# Surface recombination length from markers at two depths

The recombination length $L=D_I/k_s$ expresses how readily a surface removes excess self-interstitials. It follows from the broadening of two buried marker layers, and neither $D_I$ nor $k_s$ need be known separately.

## Premises and conventions

Depth $x$ is measured from the interface between oxide cap and semiconductor, positive into the semiconductor. A planar source of self-interstitials lies at depth $x_s$. The interstitial concentration is $C_I(x)$, its equilibrium value is $C_I^*$, and

$$S=\frac{C_I}{C_I^*},\qquad s=S-1 .$$

So $S$ is the supersaturation ratio and $s$ is the relative excess. The premises are:

1. The problem is one-dimensional and isothermal. The interstitial diffusivity $D_I$ and $C_I^*$ are uniform.
2. Between surface and source, interstitials are neither created, trapped nor recombined. The interstitials carried by the markers are left out of the balance.
3. The surface injects no interstitials beyond those of thermal equilibrium. It removes a net number $k_s(C_I-C_I^*)$ per unit area and time, where $k_s>0$ is a velocity.
4. The source holds $C_I(x_s)$ at a constant value above $C_I^*$.
5. The markers consist of a dilute dopant that moves solely as dopant–interstitial pairs. The pairs are in local equilibrium with interstitials and dopant, and form a small fraction of the dopant. Internal electric fields are absent.
6. Each marker lies between surface and source, and its concentration and flux vanish at both.

## Step 1: the steady profile is a straight line

By Fick's law the interstitial flux in the $+x$ direction is $-D_I\,dC_I/dx$. In a steady state without creation or loss, this flux is the same at every depth between surface and source. With $D_I$ and $C_I^*$ uniform,

$$\frac{d^2s}{dx^2}=0,\qquad s(x)=s(0)+Ax,$$

where $A$ is the constant slope.

## Step 2: the surface fixes the intercept

The flux arriving at the surface runs in the $-x$ direction, so it equals $+D_I\,dC_I/dx$ at $x=0$. It must match the net removal:

$$D_I\left.\frac{dC_I}{dx}\right|_{0}=k_s\left[C_I(0)-C_I^*\right].$$

Dividing by $C_I^*$ gives $D_I A=k_s\,s(0)$, hence $s(0)=AL$ with $L=D_I/k_s$. The profile becomes

$$\boxed{\,s(x)=A\,(x+L)\,}$$

The straight line extrapolates to $s=0$ at $x=-L$, a distance $L$ outside the semiconductor. Since $s(x_s)>0$, the slope $A=s(x_s)/(x_s+L)$ is positive.

## Step 3: two depths eliminate the slope

Let the markers sit at $x_1<x_2$, with excesses $s_1$ and $s_2$. Their ratio no longer contains $A$:

$$\frac{s_1}{s_2}=\frac{x_1+L}{x_2+L}.$$

Cross-multiplication gives $s_1x_2+s_1L=s_2x_1+s_2L$. Collecting the terms in $L$,

$$\boxed{\,L=\frac{x_2s_1-x_1s_2}{s_2-s_1}\,}$$

The denominator is positive because $s_2-s_1=A(x_2-x_1)$. A positive $L$ therefore requires

$$1<\frac{s_2}{s_1}<\frac{x_2}{x_1}.$$

The upper limit belongs to $L=0$, a surface that holds $C_I(0)=C_I^*$. A pair of readings outside this range contradicts the premises or carries an error large enough to cross a limit.

The formula also shows the effect of a wrong depth origin. If both depths include an oxide thickness $d$, the numerator gains $d(s_1-s_2)$, and the formula returns $L-d$ instead of $L$. The cap thickness must therefore be subtracted from depths measured from the top of the oxide.

## Step 4: from marker broadening to supersaturation

Let $N(x,t)$ be the dopant concentration of one marker. Local equilibrium makes the pair concentration proportional to $C_IN$, and thus to $SN$. Fick's law for the pairs gives the dopant flux

$$J=-D^*\frac{\partial (SN)}{\partial x},$$

where $D^*$ is the dopant diffusivity at $S=1$. Conservation of dopant then reads

$$\frac{\partial N}{\partial t}=D^*\frac{\partial^2(SN)}{\partial x^2}.$$

Denote by $\langle\,\cdot\,\rangle$ an average over the marker, weighted by $N$. Multiply the equation by $1$, $x$ and $x^2$ in turn and integrate over the marker by parts. The boundary terms vanish by premise 6. The three results are:

- The dose $\int N\,dx$ is constant.
- The mean depth obeys $d\langle x\rangle/dt=0$, because $\int x\,\partial_x^2(SN)\,dx=-\int\partial_x(SN)\,dx=0$.
- The second moment obeys $d\langle x^2\rangle/dt=2D^*\langle S\rangle$, because two integrations by parts turn $x^2$ into $2$.

Since $S$ is linear in $x$, its average equals its value at the mean depth: $\langle S\rangle=S(\langle x\rangle)$. The variance $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$ therefore grows at the constant rate $2D^*S(\langle x\rangle)$. Over a time $t$ in the steady state, marker $i$ gains

$$V_i=2D^*S(x_i)\,t .$$

This holds for a marker of any shape, provided that premise 6 is met. The depth $x_i$ is the mean depth of the marker.

A control sample has the same cap, dopant and heat treatment, but no source. It starts at $s=0$, which satisfies both the diffusion equation and the surface condition, so it stays at $S=1$. Its marker gains $V_0=2D^*t$. Division removes $D^*$ and $t$:

$$s_i=\frac{V_i}{V_0}-1=\frac{V_i-V_0}{V_0}.$$

Inserted into the result of Step 3, the common factor $1/V_0$ cancels:

$$L=\frac{x_2(V_1-V_0)-x_1(V_2-V_0)}{V_2-V_1}.$$

The control still matters, because $V_0$ is subtracted from each reading in the numerator.

## Step 5: when the steady state has been reached

The deviation $w(x,t)$ of $s$ from its steady profile obeys

$$\frac{\partial w}{\partial t}=D_I\frac{\partial^2w}{\partial x^2},\qquad \left.\frac{\partial w}{\partial x}\right|_0=\frac{w(0,t)}{L},\qquad w(x_s,t)=0 .$$

By Sturm–Liouville theory, $w$ is a sum of modes $u(x)\,e^{-D_I\lambda t}$ with $u''=-\lambda u$. Multiplying by $u$ and integrating by parts gives

$$\lambda\int_0^{x_s}u^2dx=\int_0^{x_s}(u')^2dx+\frac{u(0)^2}{L}>0,$$

so every mode decays. Write $\lambda=q^2$ with $q>0$. The condition at the source selects $u=\sin[q(x_s-x)]$, and the surface condition becomes

$$\sin(qx_s)+qL\cos(qx_s)=0 .$$

For $0<qx_s\le\pi/2$ the left side is positive, so the smallest root exceeds $\pi/2$. The decay time $1/(D_Iq^2)$ of every mode is therefore shorter than

$$\tau_b=\frac{4x_s^2}{\pi^2D_I}.$$

If a first anneal lasts $t_a$, each mode shrinks by a factor smaller than $e^{-t_a/\tau_b}$. The variance gains $V_i$ are then taken between samples annealed for $t_a$ and for $t_a+t$.

## Step 6: uncertainty and marker placement

Let $V_0$, $V_1$ and $V_2$ have independent errors with the same standard uncertainty $u_V$, and let the depths be known. Differentiation of the last formula for $L$ gives

$$\frac{\partial L}{\partial V_1}=\frac{(x_2-x_1)(V_2-V_0)}{(V_2-V_1)^2},\qquad
\frac{\partial L}{\partial V_2}=-\frac{(x_2-x_1)(V_1-V_0)}{(V_2-V_1)^2},$$

$$\frac{\partial L}{\partial V_0}=-\frac{x_2-x_1}{V_2-V_1}.$$

Substitute $V_i-V_0=V_0A(x_i+L)$ and add the squares. With $r=(x_1+L)/(x_2-x_1)$, the standard uncertainty of $L$ to first order is

$$u_L=\frac{u_V}{V_0A}\sqrt{2\,(1+r+r^2)} .$$

At fixed $V_0$, $A$ and $u_V$, this decreases as $r$ decreases. The first marker should therefore be shallow and the second far below it, within the limits of premise 6.

## Numerical illustration: an oxide-capped surface at 800 °C

Consider a model semiconductor under an oxide cap, annealed at 800 °C. The source lies at $x_s=$ 600 nm. The first anneal lasts $t_a=$ 300 s, and the measuring interval is $t=$ 1800 s. The following readings are constructed for the model.

| Marker | Mean depth (nm) | Variance at $t_a$ (nm²) | Variance at $t_a+t$ (nm²) | Gain $V$ (nm²) |
|---|---|---|---|---|
| Control | any, subject to premise 6 | 28 | 44 | 16 |
| 1 | 150 | 54 | 230 | 176 |
| 2 | 450 | 90 | 490 | 400 |

**Marker positions.** Markers 1 and 2 each lie more than six of their final standard deviations from both surface and source. Their concentration and flux at these planes are set to zero, as premise 6 demands.

**Steady state.** With an assumed interstitial diffusivity $D_I=$ 10⁻¹⁰ cm²/s, the bound on the decay time is $\tau_b=$ 14.6 s. During the first anneal every mode shrinks by a factor smaller than 1.2 × 10⁻⁹.

**Excesses.** The gains give

$$s_1=\frac{V_1}{V_0}-1=10,\qquad s_2=\frac{V_2}{V_0}-1=24.$$

Their ratio is 2.40, which lies between 1 and $x_2/x_1=$ 3. The readings thus permit a positive $L$.

**Recombination length.** The two-marker formula yields

$$L=\frac{x_2s_1-x_1s_2}{s_2-s_1}=64.3\ \text{nm}.$$

The slope is $A=(s_2-s_1)/(x_2-x_1)=$ 0.0467 nm⁻¹. The excess at the surface is $s(0)=AL=$ 3, so this model surface does not hold the interstitials at equilibrium.

The plot below shows the steady profile $s(x)=A(x+L)$ through the excesses of the markers at 150 nm and 450 nm, with the source at 600 nm. The line is still above zero at the surface; its extrapolation to negative $x$, which is a construction and not a concentration in the oxide, reaches $s=0$ at a distance $L=$ 64.3 nm outside the semiconductor.

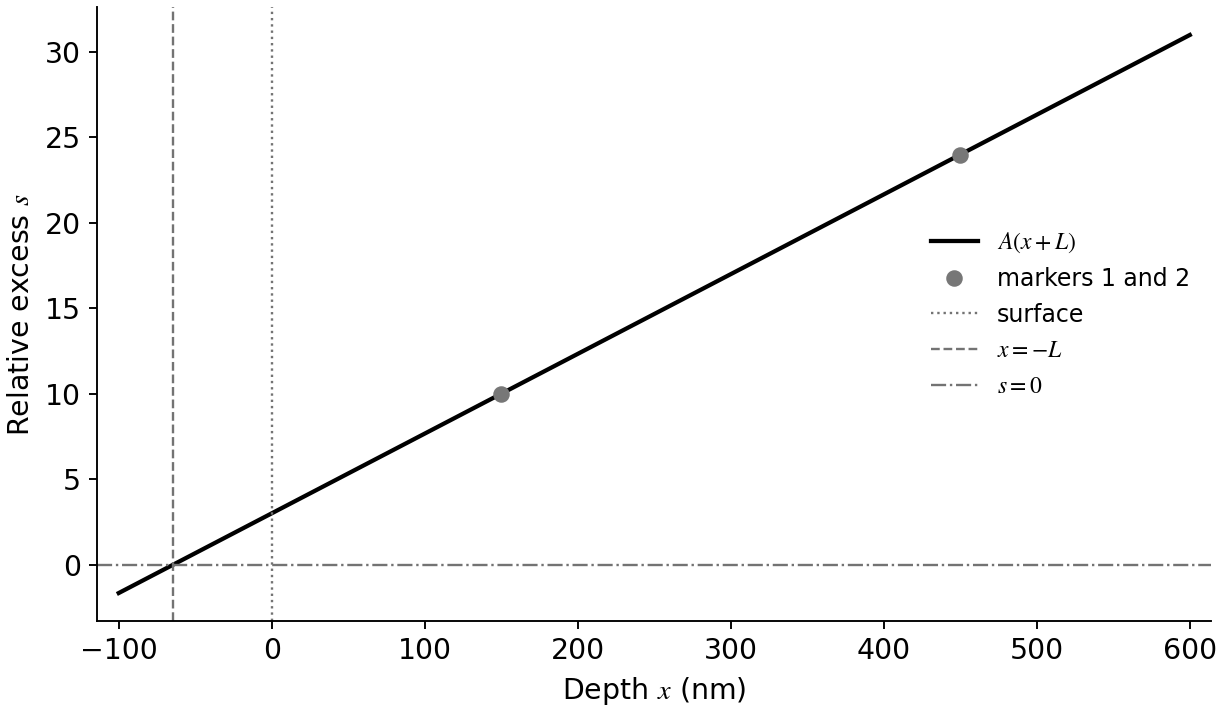

**Uncertainty.** For an assumed standard uncertainty $u_V=$ 2 nm² in each gain, $u_L=$ 5.65 nm.

**Surface velocity.** The length fixes the ratio $k_s/D_I=1/L$. With the assumed $D_I$, the velocity is $k_s=D_I/L=$ 1.56 × 10⁻⁵ cm/s. This value scales with the assumed diffusivity, whereas $L=$ 64.3 nm follows from the marker depths and variance gains without it.